How many bursts per open row keep a DRAM data bus full

Lecturer: A DRAM bank delivers data from an open row. An activate command (ACT) opens the row, each read command (RD) fetches one burst, and a precharge command (PRE) closes the row. We want the number n of bursts that each opened row must deliver so that the data bus has no gaps. These are the rules, each a minimum delay:

tRRD: from one ACT to the next ACT, whichever banks they address
tFAW: from any ACT to the fourth ACT after it
tRCD: from ACT to the first RD in the same bank
tRTP: from an RD to the PRE of the same bank
tRAS: from ACT to PRE in the same bank
tRP: from PRE to the next ACT in the same bank
tB: from one RD to the next RD, whichever banks they address

The duration of a burst on the bus is also tB. The row cycle time is tRC = tRAS + tRP.

Student: And what are you assuming about the traffic?

Lecturer: Reads from one rank, in a stretch of time without refresh. Every ACT serves exactly n bursts, and then its row is closed. The activations are spread evenly over B banks, so out of N activations each bank receives N/B. The delay from an RD to its data is fixed, a command slot is free whenever a command is due, and requests are always waiting.

Student: "Always waiting" sounds like the answer smuggled in. What if the queue runs dry?

Lecturer: Problems 1 to 3 give lower bounds on time from the minimum delays, and a dry queue cannot shorten a minimum delay. The waiting requests enter in Problem 4, where we build a schedule that reaches the bounds.

PROBLEM 1. Utilisation and the activation interval

Let T be the mean interval between successive ACTs over a long stretch, and let U be the fraction of time during which the bus carries data. Express U through n, tB and T, and find the bound that the bus itself puts on T.

Solution

Lecturer: N activations take the time N·T. They call for N·n bursts, which occupy the bus for N·n·tB.

Student: Not quite. Some of those bursts may still be outstanding when you stop the clock.

Lecturer: At most B rows are open at once, one per bank, so at most B·n bursts are outstanding at either end of the stretch. Divided by N·n, that is at most B/N, which tends to zero as N grows. The fixed delay from RD to data shifts all bursts alike. Hence

U = n·tB / T.

The bus carries one burst at a time, so U ≤ 1, and therefore

T ≥ n·tB.

Student: So I choose T = n·tB and the bus is full, whatever n is?

Lecturer: That works if the other rules permit so short an interval. We now find what they permit.

PROBLEM 2. The bounds set by the rank

Find the smallest mean interval T that tRRD and tFAW allow.

Solution

Lecturer: Call the activation times a(0), a(1), a(2) and so on. The first rule says a(k+1) − a(k) ≥ tRRD. Averaging over k gives T ≥ tRRD.

The second rule says a(k+4) − a(k) ≥ tFAW. Apply it m times in a row, starting at k = 0:

a(4m) − a(0) ≥ m·tFAW.

This stretch contains 4m intervals. Dividing by 4m gives T ≥ tFAW/4.

Student: Five ACTs are involved in that rule, from a(k) to a(k+4). Why don't you divide by 5?

Lecturer: Five ACTs bound four intervals, and T is a mean over intervals.

Student: Then I'll beat you with clusters. I fire four ACTs as fast as tRRD allows, and then pause.

Lecturer: Add up your intervals. Inside a cluster there are three of length tRRD. The pause must last at least tFAW − 3·tRRD, because the first ACT of the next cluster is the fourth one after the first ACT of this cluster. The four intervals sum to

3·tRRD + (tFAW − 3·tRRD) = tFAW,

and the mean is again tFAW/4. Clustering rearranges the intervals and leaves the bound on their mean unchanged. Together:

T ≥ max(tRRD, tFAW/4).

PROBLEM 3. The bound set by the banks

Find the shortest time between two ACTs of the same bank when the row opened by the first one delivers n bursts. Deduce a bound on T.

Solution

Lecturer: Start the clock at the ACT. The first RD comes at tRCD or later. The remaining n − 1 reads follow at spacings of at least tB, so the last RD comes at tRCD + (n − 1)·tB or later. The PRE must satisfy two rules, one counted from the ACT and one from the last RD:

PRE no earlier than max(tRAS, tRCD + (n − 1)·tB + tRTP).

The next ACT of this bank follows at least tRP later. The shortest turn of the bank is therefore

C(n) = max(tRC, tRCD + (n − 1)·tB + tRTP + tRP).

It helps to collect everything in the second entry that does not grow with n:

tX = tRCD + tRTP + tRP − tB,

C(n) = max(tRC, tX + n·tB).

Student: Where does the minus tB come from? No rule subtracts a burst.

Lecturer: From counting. Between n reads there are n − 1 spacings, and I wrote (n − 1)·tB as n·tB − tB.

Now share the work. In a long stretch with N activations, each bank receives N/B of them, at intervals of at least C(n). The stretch lasts at least (N/B − 1)·C(n). Dividing by N and letting N grow gives

T ≥ C(n)/B.

Student: Suppose I have one bank and a very long row. I read for ages. Surely the bus fills up in the end?

Lecturer: Put B = 1. Then T ≥ tX + n·tB, and by Problem 1

U ≤ n·tB / (tX + n·tB).

If tX > 0, this is below 1 for every finite n, and it tends to 1 as n grows. While the single bank closes one row and opens the next, no other bank can supply data.

PROBLEM 4. One schedule that reaches all the bounds

Show that the largest of the bounds found so far is attained, and write down the utilisation.

Solution

Student: I was about to object here. Each bound holds separately. That doesn't prove that a single schedule can sit on the largest of them.

Lecturer: Then let us build one. Set

T = max(n·tB, tRRD, tFAW/4, tRC/B, (tX + n·tB)/B).

Send an ACT every T and go round the banks in a fixed order. In each bank, send the first RD exactly tRCD after the ACT and the others at spacings of tB. Send the PRE as soon as its two rules allow. Requests are waiting, so every RD has work to do. Now check the rules.

Successive ACTs are T apart, and T ≥ tRRD.

An ACT and the fourth one after it are 4T apart, and 4T ≥ tFAW.

The same bank is activated again after B·T, and B·T ≥ C(n). By Problem 3, that leaves room for all its reads, the PRE and the delay tRP.

The reads of one row take n slots of length tB. The reads of the next row start T after the start of this block, and T ≥ n·tB, so the blocks do not overlap.

Every rule is met. Since no schedule can have a smaller mean interval, the greatest utilisation is

U = n·tB / max(n·tB, tRRD, tFAW/4, tRC/B, (tX + n·tB)/B).

Student: Five entries, and n sits in two of them. That is hardly a rule I can carry in my head.

Lecturer: The next problem removes one of the two.

PROBLEM 5. The locality threshold

Let M = max(tRC/B, tRRD, tFAW/4).

(a) Show that under the condition tX ≤ (1 − 1/B)·tRC the bus can be full exactly when n·tB ≥ M, and that otherwise U = n·tB/M.
(b) Find the threshold for B ≥ 2 without that condition.
(c) For 0 ≤ tX < tRC, find how many banks the condition in (a) requires.

Solution

Lecturer: For (a), let y be the larger of n·tB and M. From the definition of M we have tRC ≤ B·M ≤ B·y. The condition then gives

tX ≤ (B − 1)·tRC/B ≤ (B − 1)·y.

Add n·tB ≤ y to both ends:

tX + n·tB ≤ B·y.

So the entry (tX + n·tB)/B never exceeds y and can be dropped from the maximum. What remains is T = y, that is

U = n·tB / max(n·tB, M).

If n·tB ≥ M, then U = 1. If n·tB < M, then U = n·tB/M. The smallest sufficient whole number of bursts is M/tB rounded up.

Student: And if the condition fails, does the whole thing collapse?

Lecturer: It gains a term, which is part (b). The bus is full when n·tB is the largest entry in the formula of Problem 4. That requires n·tB ≥ M and also

B·n·tB ≥ tX + n·tB.

Subtract n·tB from both sides and divide by B − 1:

n·tB ≥ tX/(B − 1).

The general threshold for B ≥ 2 is therefore

n·tB ≥ max(M, tX/(B − 1)).

For (c), rewrite the condition of (a) as tRC/B ≤ tRC − tX. The right side is positive, so

B ≥ tRC/(tRC − tX).

Student: In words, then?

Lecturer: While one row streams its data, the other banks must get their next rows ready. M is the shortest mean interval at which new rows can be had, and the n bursts of one row have to cover that interval.

PROBLEM 6. An LPDDR4 memory with 8 banks

An LPDDR4 memory has 8 banks and tFAW = 40 ns. For the other delays take assumed model values: tB = 4 ns, tRRD = 8 ns, tRAS = 42 ns, tRP = 18 ns, tRCD = 18 ns and tRTP = 8 ns.

(a) How many bursts per activation fill the bus, and what is U for fewer?
(b) What changes if all requests fall into two of the banks?
(c) What changes if the bus is faster, with an assumed tB of 2 ns and the other delays unchanged?
(d) Can rows with different numbers of bursts fill the bus with a smaller mean number than in (a)?

Solution

Lecturer: Begin (a) with the condition from Problem 5. Here tRC = 60 ns and tX = 40 ns, while (1 − 1/B)·tRC = 52.5 ns. The condition holds. By part (c) of Problem 5 it needs 3 banks, and we have 8.

The three entries of M are

tRC/B = 7.50 ns
tRRD = 8 ns
tFAW/4 = 10 ns

The four-activate window sets the largest, so M = 10 ns. Then M/tB = 2.50, and rounding up gives n = 3 bursts per activation. The steps below and above the threshold are:

n = 1: T = 10 ns, U = 0.400
n = 2: T = 10 ns, U = 0.800
n = 3: T = 12 ns, U = 1
n = 4: T = 16 ns, U = 1

Student: I'd rather double the number of banks than reorder my requests.

Lecturer: That lowers tRC/B, which is not the largest entry. M stays at tFAW/4, and so does the threshold. The condition of Problem 5 still holds, because its right side grows with B.

Student: Fine. But my address map is clumsy, and everything lands in two banks.

Lecturer: That is (b), with B = 2 in the formulas. Now tRC/2 = 30 ns is the largest entry of M. The condition tX ≤ tRC/2 fails, so we need the extra term tX/(B − 1) = 40 ns. It exceeds M and sets the threshold: n = 10 bursts per activation.

Student: With n = 8 the bursts of a row last 32 ns. That is already longer than tRC/2. Why isn't it enough?

Lecturer: Because each bank's turn has grown along with its reads. It lasts tX + 8·tB = 72 ns, and two banks share it, so T = 36 ns. The utilisation is U = 0.889.

Student: Back to all 8 banks, then, with the faster bus. Surely that gets my data out sooner?

Lecturer: For (c), no entry of M contains tB, so M stays at 10 ns. The overhead tX rises to 42 ns, which still meets the condition. The threshold becomes M/tB = 5 bursts per activation. If you stay at n = 2, the utilisation falls from 0.800 to 0.400. The rate of bursts is n/M = 0.200 per ns with either bus. Below both thresholds the faster bus adds idle time and no throughput.

Bursts per activation, n, run along the horizontal axis of the plot, and U is drawn for 8 banks with tB = 4 ns and with tB = 2 ns, and for two banks with tB = 4 ns, all other delays being held fixed. The curves are continuous, but with the same number of bursts in every row only whole n apply. With 8 banks U rises in a straight line until the bus is full, and the faster bus needs twice as many bursts to get there; with two banks the rise bends over and reaches U = 1 only at n = 10.

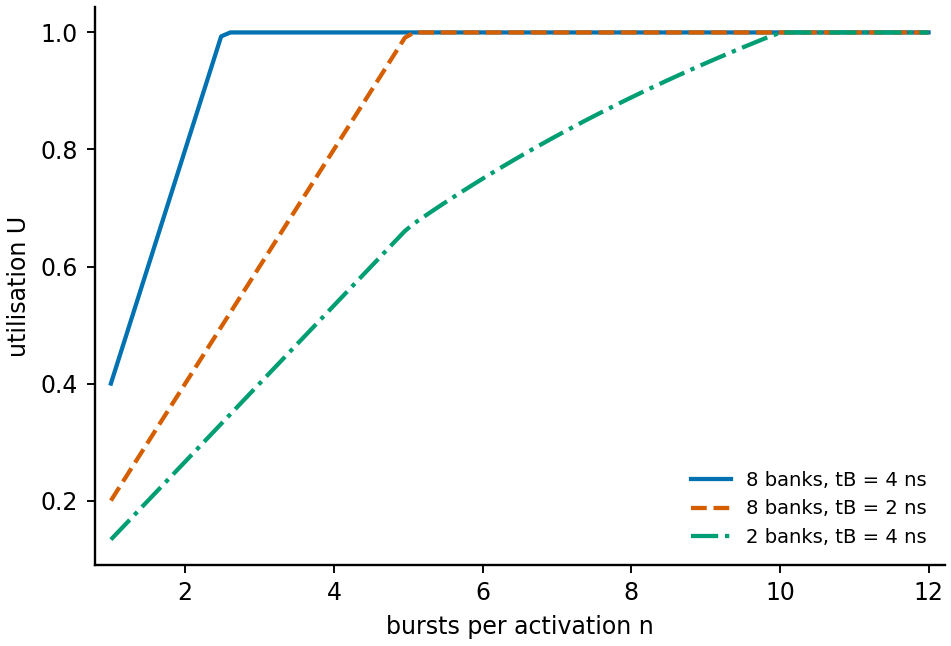

Student: One last objection. In (a) the quotient was 2.50, and you rounded up. If half my rows give 2 bursts and half give 3, the mean equals the quotient. Is the bus full or not?

Lecturer: It is full, and that answers (d). We return to tB = 4 ns. Send an ACT every M = 10 ns, going round all the banks, and let rows with 2 and with 3 bursts alternate. In each row with 2 bursts, delay the first RD beyond tRCD by

s = M − 2·tB = 2 ns.

In each row with 3 bursts, send the first RD exactly tRCD after the ACT. Measure time from tRCD after the ACT of a row with 2 bursts. Its data slots run from s to s + 2·tB = M. The slots of the next row begin at M and end at M + 3·tB = 22 ns. The row after that begins at 2M + s = 22 ns, which is the same instant. The pattern repeats without a gap.

Student: You delayed a read. Doesn't that bank run late for its next row?

Lecturer: Its reads, including the delay, need a turn of tX + 2·tB + s = 50 ns. The row cycle needs 60 ns. For a row with 3 bursts the reads need 52 ns. The bank's turn comes round after B·M = 80 ns, which covers all of these.

A mean below M/tB cannot fill the bus. The argument of Problem 1 applies with the mean number of bursts in place of n, and T ≥ M still holds. So in this model 3 bursts are needed when every row delivers the same number, and a mean of 2.50 suffices when rows with 2 and 3 bursts alternate.